Interface transparency of a β-W/CoFeB bilayer from its damping

The spin current that exerts a spin-orbit torque and the spin current pumped by a precessing magnet cross the same interface. We use this to infer the interface transparency T, the spin Hall angle θ, the spin diffusion length λ and the spin-mixing conductance G of a model β-W/CoFeB bilayer. Units are SI, and e > 0.

The data

The values are made up for this exercise and describe no real sample. Two series of bilayers have W thicknesses d₁ = 2.0 nm and d₂ = 15 nm. The table gives the Gilbert damping α against the CoFeB thickness t. Each entry of 10³α has a standard error of 0.05.

t (nm) | 10³α, series 1 | 10³α, series 2
1.0 | 6.93 | 7.16
1.5 | 5.88 | 6.18
2.0 | 5.48 | 5.56
3.0 | 5.00 | 5.10
5.0 | 4.55 | 4.62

The damping-like torque efficiencies are ξ₁ = 0.114 ± 0.003 and ξ₂ = 0.224 ± 0.005. The magnetization is M_s = 1.10 × 10⁶ A/m and the W conductivity is σ = 5.0 × 10⁵ S/m, with standard errors of 3% and 3%. The g-factor is 2.1. We treat g and the thicknesses as error-free and all errors as independent.

The model

The W layer fills −d < z < 0 and carries a uniform in-plane current density j. Let V be the spin accumulation, a vector along the spin polarization of magnitude (μ↑ − μ↓)/e, and J the spin flux along z multiplied by 2e/ħ. For diffusive transport, and precession slow compared with spin relaxation in W,

J = −(σ/2) dV/dz + θj s,  d²V/dz² = V/λ².  (1)

The in-plane unit vector s is normal to the current and oriented so that θ > 0. The solution with J(−d) = 0 is

V(z) = [V(0) cosh((z + d)/λ) + (2λθj/σ) s sinh(z/λ)]/cosh(d/λ),

which gives

J(0) = θj[1 − sech(d/λ)] s − G_N V(0),  G_N = (σ/2λ) tanh(d/λ).  (2)

We assume that the interface conserves spin, that G is real, and that the magnet absorbs all incoming spin transverse (⊥) to its magnetization direction m. With G a conductance per area and ṁ = dm/dt, the boundary condition including spin pumping is

J⊥(0) = G[V⊥(0) − (ħ/e) m × ṁ].  (3)

Eliminating V⊥(0) between (2) and (3) yields

J⊥(0) = ξj s⊥ − (ħ/e) G_eff m × ṁ,

T = G/(G + G_N),  G_eff = T G_N,  ξ = θT[1 − sech(d/λ)].  (4)

The magnet holds spin −(M_s t/γ)m per area, with γ = gμ_B/ħ, and gains (ħ/2e)J⊥(0) per unit time. The first term of J⊥(0) is the damping-like torque. The second adds Δα m × ṁ to ṁ, with Δα = γħ²G_eff/(2e²M_s t). Hence

G_eff = 4πe²M_s t Δα/(gμ_B h).  (5)

Since (1 − sech x)/tanh x = tanh(x/2), equation (4) can be written

ξ = θ (2λG_eff/σ) tanh(d/2λ).  (6)

For d ≫ λ this becomes ξ = θT with T = 2λG_eff/σ.

The inversion

Assume that the material parameters are independent of both thicknesses and that pumping is the sole addition to the intrinsic damping α₀. Then α = α₀ + b/t with b = tΔα. With q = 1/t, the least-squares slope is

b = Σ(qᵢ − q̄)αᵢ/Q,  Q = Σ(qᵢ − q̄)²,

where q̄ is the mean. Because b is linear in the αᵢ, its standard error is that of α divided by √Q, here 0.08 pm. Separate fits give b₁ = 2.92 pm and b₂ = 3.17 pm, with intercepts 0.00399 and 0.00401.

We take series 2 as thick, and from here on G_eff and T denote its values. Equation (5) gives G_eff = 8.72 × 10¹³ S/m². By (5) and (6), ξ/b is proportional to tanh(d/2λ), so

r = (ξ₁/b₁)/(ξ₂/b₂) = tanh(d₁/2λ),  λ = d₁/(2 artanh r).  (7)

The data give r = 0.552 and λ = 1.61 nm. With this length, tanh(d₂/2λ) differs from 1 by 1.8 × 10⁻⁴, far less than the relative error of any datum, which justifies the thick limit. The remaining parameters follow from

T = 2λG_eff/σ,  θ = ξ₂/T,  G = G_eff/(1 − T).  (8)

Propagation of errors

Write ε(y) = δy/y for a small relative change, and x = d₁/λ. Differentiating (7) gives

ε(λ) = −κ[ε(ξ₁) − ε(b₁) − ε(ξ₂) + ε(b₂)],  κ = (sinh x)/x.

Here κ = 1.28. It grows with x, so a thicker first series would amplify a given relative error of r more strongly. From (5), ε(G_eff) = ε(b₂) + ε(M_s), and (8) then gives

ε(T) = κ[ε(b₁) − ε(ξ₁) + ε(ξ₂)] + (1 − κ)ε(b₂) + ε(M_s) − ε(σ),

ε(θ) = κ[ε(ξ₁) − ε(b₁)] + (κ − 1)[ε(b₂) − ε(ξ₂)] − ε(M_s) + ε(σ),

ε(G) = ε(b₂) + ε(M_s) + [T/(1 − T)] ε(T).

To first order, each relative standard error is found by collecting the coefficients of the six independent data and adding their contributions in quadrature:

Parameter | Value | Relative standard error
G_eff | 8.7 × 10¹³ S/m² | 3.9%
λ | 1.6 nm | 6.5%
T | 0.56 | 7.1%
θ | 0.40 | 6.5%
G | 2.0 × 10¹⁴ S/m² | 11%

The relative error of θ is smaller than that of T, because an overestimate of ξ₂ also raises the inferred T and partly cancels in ξ₂/T. The least well determined parameter is G, whose error contains the factor T/(1 − T) = 1.28. This factor diverges as T → 1, where G_eff tends to σ/2λ and ceases to depend on G.

How much of the spin Hall torque is lost at the interface? The plot shows ξ from (4) against the W thickness d, with σ and the inferred θ = 0.40 and λ = 1.6 nm held fixed, for the inferred G and for a fully transparent interface. Series 1 lies on the rise and series 2 on the plateau, where the transparent interface would give ξ = θ but the inferred one passes only the fraction T = 0.56 of that.

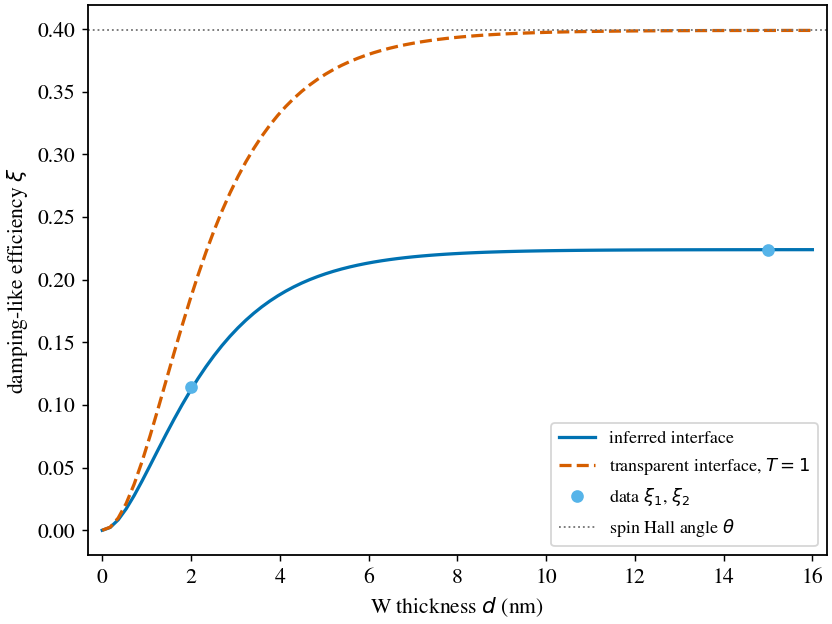

A check and a bound

Two slopes and two efficiencies have fixed three parameters, which leaves one test. Equations (4) and (5) require

b₁/b₂ = tanh x/[T + (1 − T) tanh x].

The inferred parameters give 0.91, within the standard error of the fitted ratio 0.92 ± 0.03.

Suppose finally that pumping supplied a fraction f < 1 of both slopes, the rest coming from a loss that leaves (1)–(3) unchanged. Then r and λ would stay the same, while T would become fT and θ would become θ/f. In that case the inferred T is an upper bound on the transparency, and the inferred θ is a lower bound on the spin Hall angle.